\section*{The Sandars enhancement factor of the electron electric dipole moment}

\textbf{Conventions and premises.} Atomic units are used, $\hbar=m_e=e=4\pi\epsilon_0=1$, so that $c=1/\alpha$, lengths are in bohr and energies in hartree. The electron has charge $-1$. One valence electron moves in a fixed central potential energy $V(r)$ made by a point nucleus of charge $Z$ and a rigid spherical core, with $V=-Z/r$ near the nucleus and $V=-1/r$ outside the core. A uniform electric field $F$ points along $z$. With the rest energy removed, the Dirac Hamiltonian is
\begin{equation}
H=c\,\boldsymbol{\alpha}\cdot\mathbf{p}+(\beta-1)c^2+U,\qquad U=V(r)+Fz,
\end{equation}
where, in terms of the Pauli matrices $\boldsymbol{\sigma}$,
\begin{equation}
\beta=\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\boldsymbol{\alpha}=\begin{pmatrix}0&\boldsymbol{\sigma}\\ \boldsymbol{\sigma}&0\end{pmatrix},\quad
\boldsymbol{\Sigma}=\begin{pmatrix}\boldsymbol{\sigma}&0\\0&\boldsymbol{\sigma}\end{pmatrix}.
\end{equation}
The total electric field at the electron is $\mathbf{E}=\nabla U$. An electron electric dipole moment $d_e$ adds the term
\begin{equation}
H_d=-d_e\,\beta\,\boldsymbol{\Sigma}\cdot\mathbf{E}.
\end{equation}
For the atom in an $s_{1/2}$ state with $m=+\tfrac12$, the part $\delta\varepsilon$ of the energy that is proportional to $d_eF$ defines the atomic moment and the enhancement factor $K$:
\begin{equation}\label{eq:def}
\delta\varepsilon=-d_{\rm atom}F,\qquad K=d_{\rm atom}/d_e .
\end{equation}
States in the field are understood as perturbation series in $F$. The symbol $\gamma$ without an index is the number $\sqrt{1-Z^2\alpha^2}$, and we require $\gamma>\tfrac12$.

The field-free states with $j=\tfrac12$ have $\kappa=-1$ ($s_{1/2}$) or $\kappa=+1$ ($p_{1/2}$). For $m=+\tfrac12$ they are
\begin{equation}\label{eq:spinor}
\psi=\frac1r\begin{pmatrix}P\,\Omega_\kappa\\ iQ\,\Omega_{-\kappa}\end{pmatrix},\quad
\Omega_{-1}=\frac{1}{\sqrt{4\pi}}\begin{pmatrix}1\\0\end{pmatrix},\quad
\Omega_{+1}=\frac{-1}{\sqrt{4\pi}}\begin{pmatrix}\cos\theta\\ e^{i\phi}\sin\theta\end{pmatrix},
\end{equation}
so that $\boldsymbol{\sigma}\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. The radial functions are real, $\int_0^\infty(P^2+Q^2)\,dr=1$, and $P$ is chosen positive at large $r$. At energy $\varepsilon$ they obey the radial Dirac equations
\begin{equation}\label{eq:radial}
P'+\frac{\kappa}{r}P=\Bigl(2c+\frac{\varepsilon-V}{c}\Bigr)Q,\qquad
Q'-\frac{\kappa}{r}Q=-\frac{\varepsilon-V}{c}\,P .
\end{equation}

\subsection*{Problem 1. The step from $\beta$ to $\beta-1$}

Show that $\beta$ in $H_d$ may be replaced by $\beta-1$ in the shift of first order in $d_e$. Which components of $\psi$ carry that shift?

\textbf{Solution.} \emph{On the commutator.} The operator $\boldsymbol{\Sigma}\cdot\mathbf p$ has two equal diagonal blocks $\boldsymbol{\sigma}\cdot\mathbf p$. It therefore commutes with $\beta$ and with $\boldsymbol{\alpha}\cdot\mathbf p$, and its commutator with $H$ comes from $U$:
\begin{equation}
i[\boldsymbol{\Sigma}\cdot\mathbf p,H]=\boldsymbol{\Sigma}\cdot\nabla U=\boldsymbol{\Sigma}\cdot\mathbf E .
\end{equation}
A commutator with $H$ has zero expectation value in an eigenstate of $H$. Hence $\langle\boldsymbol{\Sigma}\cdot\mathbf E\rangle=0$, provided that $\mathbf E$ is the total field and the state is the one polarised by $F$. Subtracting this zero from $\langle H_d\rangle$ gives
\begin{equation}\label{eq:shift}
\langle H_d\rangle=-d_e\bigl\langle(\beta-1)\,\boldsymbol{\Sigma}\cdot\mathbf E\bigr\rangle,\qquad
\beta-1=\begin{pmatrix}0&0\\0&-2\end{pmatrix}.
\end{equation}

\emph{On what is left.} The shift is bilinear in the lower components. By \eqref{eq:radial} these tend to zero as $1/c$ when $c\to\infty$, so the shift vanishes in the nonrelativistic limit. This is Schiff's theorem for the present model.

\subsection*{Problem 2. The angular factors}

Reduce $K$ to radial integrals.

\textbf{Solution.} \emph{On the two places where $F$ enters.} In \eqref{eq:shift} the field $F$ stands in the operator, through $\mathbf E=V'\hat{\mathbf r}+F\hat{\mathbf z}$, and in the state, which to first order is $|s\rangle+F\sum_i|i\rangle\langle i|z|s\rangle/(\varepsilon_s-\varepsilon_i)$. Define
\begin{equation}
\hat W=(\beta-1)\,\boldsymbol{\Sigma}\cdot\hat{\mathbf r}\;V'(r).
\end{equation}
This operator is invariant under rotations and odd under parity, so it connects $s_{1/2}$ to $p_{1/2}$ states of the same $m$ and to no others. Collecting the terms linear in $F$ and comparing with \eqref{eq:def},
\begin{equation}\label{eq:second}
K=\langle s|(\beta-1)\Sigma_z|s\rangle+2\sum_p\frac{\langle s|\hat W|p\rangle\langle p|z|s\rangle}{\varepsilon_s-\varepsilon_p}.
\end{equation}
The sum runs over all states with $\kappa=+1$, the continuum included. The factor 2 counts the corrections to the bra and to the ket, which are equal because the matrix elements below are real.

\emph{On the three angular integrals.} From \eqref{eq:spinor}, $\Omega_{+1}^\dagger\sigma_z\Omega_{+1}=(\cos^2\theta-\sin^2\theta)/4\pi$, which integrates over the sphere to $-\tfrac13$. Next, $\Omega_{+1}^\dagger\Omega_{-1}=-\cos\theta/4\pi$, so that
\begin{equation}\label{eq:rsp}
\langle p|z|s\rangle=-\tfrac13\,r_{sp},\qquad r_{sp}=\int_0^\infty r\,(P_sP_p+Q_sQ_p)\,dr .
\end{equation}
Finally, $\Omega_{+1}^\dagger\,\boldsymbol{\sigma}\cdot\hat{\mathbf r}\,\Omega_{-1}$ integrates to $-1$, which combines with the $-2$ of $\beta-1$ to give
\begin{equation}\label{eq:Wrad}
W_{sp}=\langle s|\hat W|p\rangle=2\int_0^\infty V'(r)\,Q_sQ_p\,dr .
\end{equation}
Insertion in \eqref{eq:second} yields
\begin{equation}\label{eq:Ksum}
K=\frac23\int_0^\infty Q_s^2\,dr+\frac23\sum_p\frac{W_{sp}\,r_{sp}}{\varepsilon_p-\varepsilon_s}.
\end{equation}

\emph{On the first term.} By the normalisation it lies between $0$ and $\tfrac23$. A value of $K$ above 1 must therefore draw on the sum, that is, on the mixing of states of opposite parity.

\subsection*{Problem 3. Where the Bessel function comes from}

Solve \eqref{eq:radial} for $\kappa=\pm1$ with $V=-Z/r$ and $\varepsilon=0$, the form these equations take in the region near the nucleus where $|\varepsilon|\ll Z/r$.

\textbf{Solution.} \emph{On eliminating $P$.} With $D=r\,d/dr$ the equations read
\begin{equation}
(D+\kappa)P=(2cr+Z\alpha)\,Q,\qquad (D-\kappa)Q=-Z\alpha\,P .
\end{equation}
Apply $D+\kappa$ to the second equation and use the first, with $c\alpha=1$ and $\kappa^2=1$:
\begin{equation}
D^2Q+(2Zr-\gamma^2)\,Q=0 .
\end{equation}
In the variable $x=\sqrt{8Zr}$ one has $D=\tfrac12x\,d/dx$, and this becomes Bessel's equation of order $2\gamma$. Its second solution behaves as $r^{-\gamma}$ at the origin and is not square integrable for $\gamma>\tfrac12$. The regular solution, with $P$ recovered from the second equation and the identity $xJ_\mu'=xJ_{\mu-1}-\mu J_\mu$, is
\begin{equation}\label{eq:bessel}
Q=A\,Z\alpha\,J_{2\gamma}(x),\qquad
P=A\Bigl[(\kappa+\gamma)J_{2\gamma}(x)-\frac x2J_{2\gamma-1}(x)\Bigr].
\end{equation}

\emph{On the two parities.} The equation for $Q$ does not contain the sign of $\kappa$. The lower components of $s_{1/2}$ and $p_{1/2}$ are thus the same function near the nucleus, apart from the constants $A_s$ and $A_p$.

\subsection*{Problem 4. The constant $A$ and its sign}

Fix $A$ under three premises. First, there is a range of $r$ with $x\gg1$ in which \eqref{eq:bessel} still holds. Second, from that range outward the motion is nonrelativistic and semiclassical, and the normalisation integral is taken over the semiclassical function. Third, the levels of each series are $\varepsilon=-1/(2\nu^2)$, where $\nu=n-\delta$ with a quantum defect $\delta$ independent of $n$. The label $n$ is such that $P$ has $n-l-1$ nodes, with $l=0$ for $s$ and $l=1$ for $p$.

\textbf{Solution.} \emph{On the level spacing as a normalisation.} With the local radial momentum $k(r)$, the semiclassical function is $P=B\,k^{-1/2}\sin(\int k\,dr+{\rm const})$. Replacing $\sin^2$ by its mean $\tfrac12$ gives $\tfrac12B^2\int dr/k=1$, the integral running between the turning points. The Bohr--Sommerfeld rule $\int k\,dr=\pi(n+{\rm const})$, differentiated with $\partial k/\partial\varepsilon=1/k$, gives $\int dr/k=\pi/\omega$, where $\omega=d\varepsilon/dn$. Therefore
\begin{equation}
B^2=\frac{2\omega}{\pi},\qquad \omega=\frac1{\nu^3}.
\end{equation}
The shape of $V$ inside the core has dropped out in favour of $\nu$.

\emph{On the matching.} In the common range $k=\sqrt{2Z/r}=4Z/x$, so the squared amplitude of the semiclassical oscillation is $B^2/k=\omega x/(2\pi Z)$. In \eqref{eq:bessel} the term with the factor $x/2$ leads at large $x$, and a Bessel function oscillates there with amplitude $\sqrt{2/\pi x}$. The squared amplitude of $P$ is then $A^2x/2\pi$. The two agree at every $x$ of the range if
\begin{equation}\label{eq:A}
A^2=\frac{\omega}{Z}=\frac1{Z\nu^3}.
\end{equation}

\emph{On the sign.} As $x\to0$, \eqref{eq:bessel} gives $P\to A(\kappa-\gamma)J_{2\gamma}(x)$. The factor $\kappa-\gamma$ is negative for $s_{1/2}$ and positive for $p_{1/2}$. A function that is positive at large $r$ and has $n-l-1$ nodes starts from the origin with the sign $(-1)^{n-l-1}$. For both series it follows that $A$ has the sign $(-1)^n$. For two states of equal $n$ the product $A_sA_p$ is positive.

\subsection*{Problem 5. The matrix element}

Evaluate $W_{sp}$ for $ns_{1/2}$ and $np_{1/2}$, taking as a further premise that $V'=Z/r^2$ and the functions \eqref{eq:bessel} are used over the whole range of the integral \eqref{eq:Wrad}.

\textbf{Solution.} \emph{On the change of variable.} Since $r=x^2/8Z$, we have $dr/r^2=16Z\,dx/x^3$, and
\begin{equation}\label{eq:Wx}
W_{sp}=2Z\,(Z\alpha)^2\,A_sA_p\;16Z\int_0^\infty\frac{J_{2\gamma}^2(x)}{x^3}\,dx .
\end{equation}

\emph{On the integral.} The Weber--Schafheitlin formula, valid for $2\mu+1>\lambda>0$, is
\begin{equation}
\int_0^\infty\frac{J_\mu^2(x)}{x^\lambda}\,dx=
\frac{\Gamma(\lambda)\,\Gamma\bigl(\mu+\frac{1-\lambda}2\bigr)}{2^\lambda\,\Gamma\bigl(\frac{1+\lambda}2\bigr)^2\,\Gamma\bigl(\mu+\frac{1+\lambda}2\bigr)} .
\end{equation}
For $\lambda=3$ the right side is $\Gamma(\mu-1)/[4\Gamma(\mu+2)]=1/[4\mu(\mu^2-1)]$, which for $\mu=2\gamma$ equals $1/[8\gamma(4\gamma^2-1)]$. With \eqref{eq:A},
\begin{equation}\label{eq:W}
W_{sp}=\frac{4Z^3\alpha^2\sqrt{\omega_s\omega_p}}{\gamma(4\gamma^2-1)}
=\frac{4Z^3\alpha^2}{\gamma(4\gamma^2-1)(\nu_s\nu_p)^{3/2}} .
\end{equation}

\emph{On the powers of $Z$.} In \eqref{eq:Wx} the nuclear field supplies $Z$, the two lower components supply $Z^2\alpha^2$, the normalisation supplies $1/Z$, and the integral of $dr/r^2$ supplies the inverse length $Z$. Their product is $Z^3\alpha^2$.

\emph{On the pole at $\gamma=\tfrac12$.} Each $Q$ starts as $r^\gamma$, so the integrand of \eqref{eq:Wrad} starts as $r^{2\gamma-2}$. For a point nucleus the integral converges if $\gamma>\tfrac12$, that is $Z\alpha<\sqrt3/2$, which is the condition imposed at the outset.

\subsection*{Problem 6. A test of sign and size}

For the pure Coulomb potential $V=-Z/r$, compute $W_{sp}$ between $2s_{1/2}$ and $2p_{1/2}$ to lowest order in $Z\alpha$ without setting $\varepsilon=0$, and compare with \eqref{eq:W}.

\textbf{Solution.} \emph{On the direct calculation.} With $y=Zr$, the hydrogenic functions that are positive at large $r$ are
\begin{equation}
P_s=\sqrt{\frac Z2}\;y\Bigl(\frac y2-1\Bigr)e^{-y/2},\qquad
P_p=\frac{\sqrt Z}{2\sqrt6}\,y^2e^{-y/2}.
\end{equation}
To lowest order \eqref{eq:radial} gives $Q=\tfrac12\alpha(P'+\kappa P/r)$, so
\begin{equation}
Q_s=\frac{\alpha Z^{3/2}}{2\sqrt2}\,y\Bigl(1-\frac y4\Bigr)e^{-y/2},\qquad
Q_p=\frac{\alpha Z^{3/2}}{4\sqrt6}\,y\Bigl(3-\frac y2\Bigr)e^{-y/2}.
\end{equation}
Then \eqref{eq:Wrad} becomes
\begin{equation}
W_{sp}=\frac{Z^5\alpha^2}{8\sqrt3}\int_0^\infty\Bigl(1-\frac y4\Bigr)\Bigl(3-\frac y2\Bigr)e^{-y}\,dy=\frac{Z^5\alpha^2}{4\sqrt3}.
\end{equation}

\emph{On the comparison.} Here $\varepsilon=-Z^2/2n^2$, so $\omega=Z^2/8$ at $n=2$. The first form of \eqref{eq:W}, with $\gamma\to1$, gives $Z^5\alpha^2/6$. The sign and the powers of $Z$ and $\alpha$ agree, and the direct value is $\sqrt3/2=0.866$ times the semiclassical one.

\subsection*{Problem 7. The enhancement factor}

Keep from \eqref{eq:Ksum} the single term of the $np_{1/2}$ state with the same $n$ as the $s$ state, and omit the first term, which is at most $\tfrac23$. Find $K$. Then evaluate $r_{sp}$ in a model that drops $Q_sQ_p$ from \eqref{eq:rsp} and replaces each $P$ there by a normalised function $u_\nu\propto r^\nu e^{-r/\nu}$.

\textbf{Solution.} \emph{On the assembly.} Inserting \eqref{eq:W} in $K=2W_{sp}r_{sp}/(3\Delta E)$ gives the Sandars enhancement factor
\begin{equation}\label{eq:K}
K=\frac83\,\frac{Z^3\alpha^2\,r_{sp}}{\gamma(4\gamma^2-1)(\nu_s\nu_p)^{3/2}\,\Delta E},\qquad
\Delta E=\varepsilon_p-\varepsilon_s=\frac1{2\nu_s^2}-\frac1{2\nu_p^2},
\end{equation}
with $r_{sp}$ in bohr and $\Delta E$ in hartree. It rests on the rigid core, the point nucleus with $\gamma>\tfrac12$, the premises of Problems 4 and 5, and the restriction to one nondegenerate partner state.

\emph{On the phases.} Reversing the sign of either wave function reverses both $W_{sp}$ and $r_{sp}$ and leaves $K$ unchanged. In our convention $W_{sp}$ is positive, so $K$ is positive when $r_{sp}>0$ and the $p$ level lies above the $s$ level.

\emph{On the dipole integral.} The model function
\begin{equation}
u_\nu=N_\nu\,r^\nu e^{-r/\nu},\qquad N_\nu^2=\frac{(2/\nu)^{2\nu+1}}{\Gamma(2\nu+1)},
\end{equation}
satisfies $-\tfrac12u''+[\nu(\nu-1)/2r^2-1/r]\,u=-u/2\nu^2$. It thus has the energy and the Coulomb tail of the state it replaces, with $\nu(\nu-1)$ in place of $l(l+1)$. Euler's integral for the gamma function gives
\begin{equation}\label{eq:rmodel}
r_{sp}=N_{\nu_s}N_{\nu_p}\,\frac{\Gamma(\nu_s+\nu_p+2)}{(1/\nu_s+1/\nu_p)^{\nu_s+\nu_p+2}}>0 .
\end{equation}

\emph{On separating the nucleus from the outer orbit.} Equation \eqref{eq:K} factorises as
\begin{equation}\label{eq:factor}
K=C\,R\,Z^3\alpha^2,\qquad R=\frac{3}{\gamma(4\gamma^2-1)},\qquad
C=\frac{8\,r_{sp}}{9(\nu_s\nu_p)^{3/2}\Delta E}.
\end{equation}
The factor $R$ tends to 1 as $Z\alpha\to0$ and grows with $Z$, because its denominator falls as $\gamma$ falls. With \eqref{eq:rmodel}, $C$ is fixed by $\nu_s$ and $\nu_p$. For a model of an alkali atom with the assumed values $\nu_s=2$ and $\nu_p=2.5$, one finds $r_{sp}=5.45$, $\Delta E=0.0450$ and $C=9.62$. In that model $K$ is about $10\,Z^3\alpha^2$ at small $Z\alpha$.

\subsection*{Problem 8. The $6s$ electron of gold}

Model the free gold atom as a $6s$ electron outside a rigid core with $Z=79$, and take $6p_{1/2}$ as the partner state. Use the assumed effective quantum numbers $\nu_s=1.2$ and $\nu_p=1.7$. Find $W_{sp}$, the region it comes from, and $K$. Then find the splitting of the levels $m=\pm\tfrac12$ in a field of 0.01 V/nm, leaving nuclear spin out of the model.

\textbf{Solution.} \emph{On the nuclear factors.} Here $Z\alpha=0.576$ and $\gamma=0.817$, which exceeds $\tfrac12$. Hence $Z^3\alpha^2=26.3$ and $R=2.20$: the relativistic form of the functions near the nucleus more than doubles the result obtained with $\gamma=1$. Equation \eqref{eq:W} gives $W_{sp}=26.4$ atomic units.

\emph{On where the matrix element is made.} The radius $r=1/Z$ corresponds to $x=\sqrt8$. The share of the integral \eqref{eq:Wx} from inside that radius is
\begin{equation}
8\gamma(4\gamma^2-1)\int_0^{\sqrt8}\frac{J_{2\gamma}^2(x)}{x^3}\,dx=0.92.
\end{equation}
Throughout this region $Z/r$ is at least 6241 hartree, against a binding energy of 0.347 hartree for the model $6s$ level. Most of $W_{sp}$ therefore comes from distances at which the condition $|\varepsilon|\ll Z/r$ of Problem 3 is met.

\emph{On the outer factors.} The assumed quantum numbers give $\Delta E=0.174$ hartree, or 4.74 eV. Equation \eqref{eq:rmodel} gives $r_{sp}=2.29$ bohr, and so $C=4.00$. From \eqref{eq:factor},
\begin{equation}
K=\frac{d_{\rm atom}}{d_e}=+231.
\end{equation}
The omitted first term of \eqref{eq:Ksum}, at most $\tfrac23$, is less than one per cent of this. The number belongs to the model and depends on its parameters: with an assumed $\nu_p=1.8$ and the same $\nu_s$, the same formulas give $K=187$.

How much of the growth of $K$ with the nuclear charge comes from $Z^3\alpha^2$, and how much from the relativistic factor $R$? The plot shows \eqref{eq:factor} against $Z$ with and without $R$, the outer orbit being held fixed at $\nu_s=1.2$ and $\nu_p=1.7$, so that $C=4.00$. The curves nearly coincide for light nuclei, differ by the factor $R=2.20$ at gold, and separate rapidly as $Z$ approaches $\sqrt3/(2\alpha)=118.7$, where $\gamma=\tfrac12$ and the result for a point nucleus has its pole.

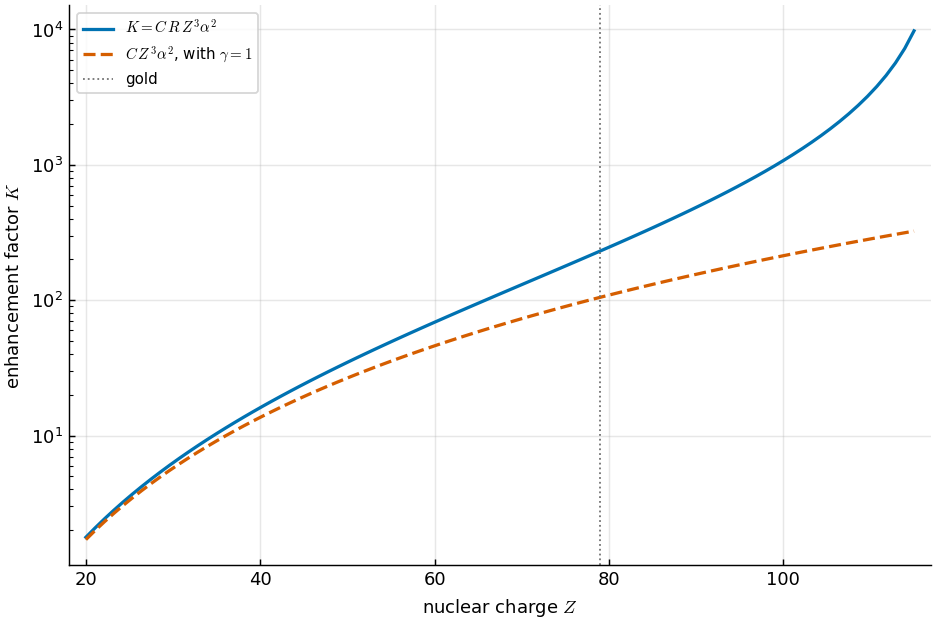

\emph{On the splitting.} A rotation by $\pi$ about the $x$ axis reverses both $m$ and $F$, so the level $m=-\tfrac12$ has the shift opposite to \eqref{eq:def}. The two levels are split by
\begin{equation}
\varepsilon_{-1/2}-\varepsilon_{+1/2}=2\,d_e\,KF .
\end{equation}
For $\nu_p=1.7$, the applied field of 0.01 V/nm thus splits the $6s$ level of the model gold atom as much as a field $KF=2.31$ V/nm would split the two orientations of a bare dipole $d_e$.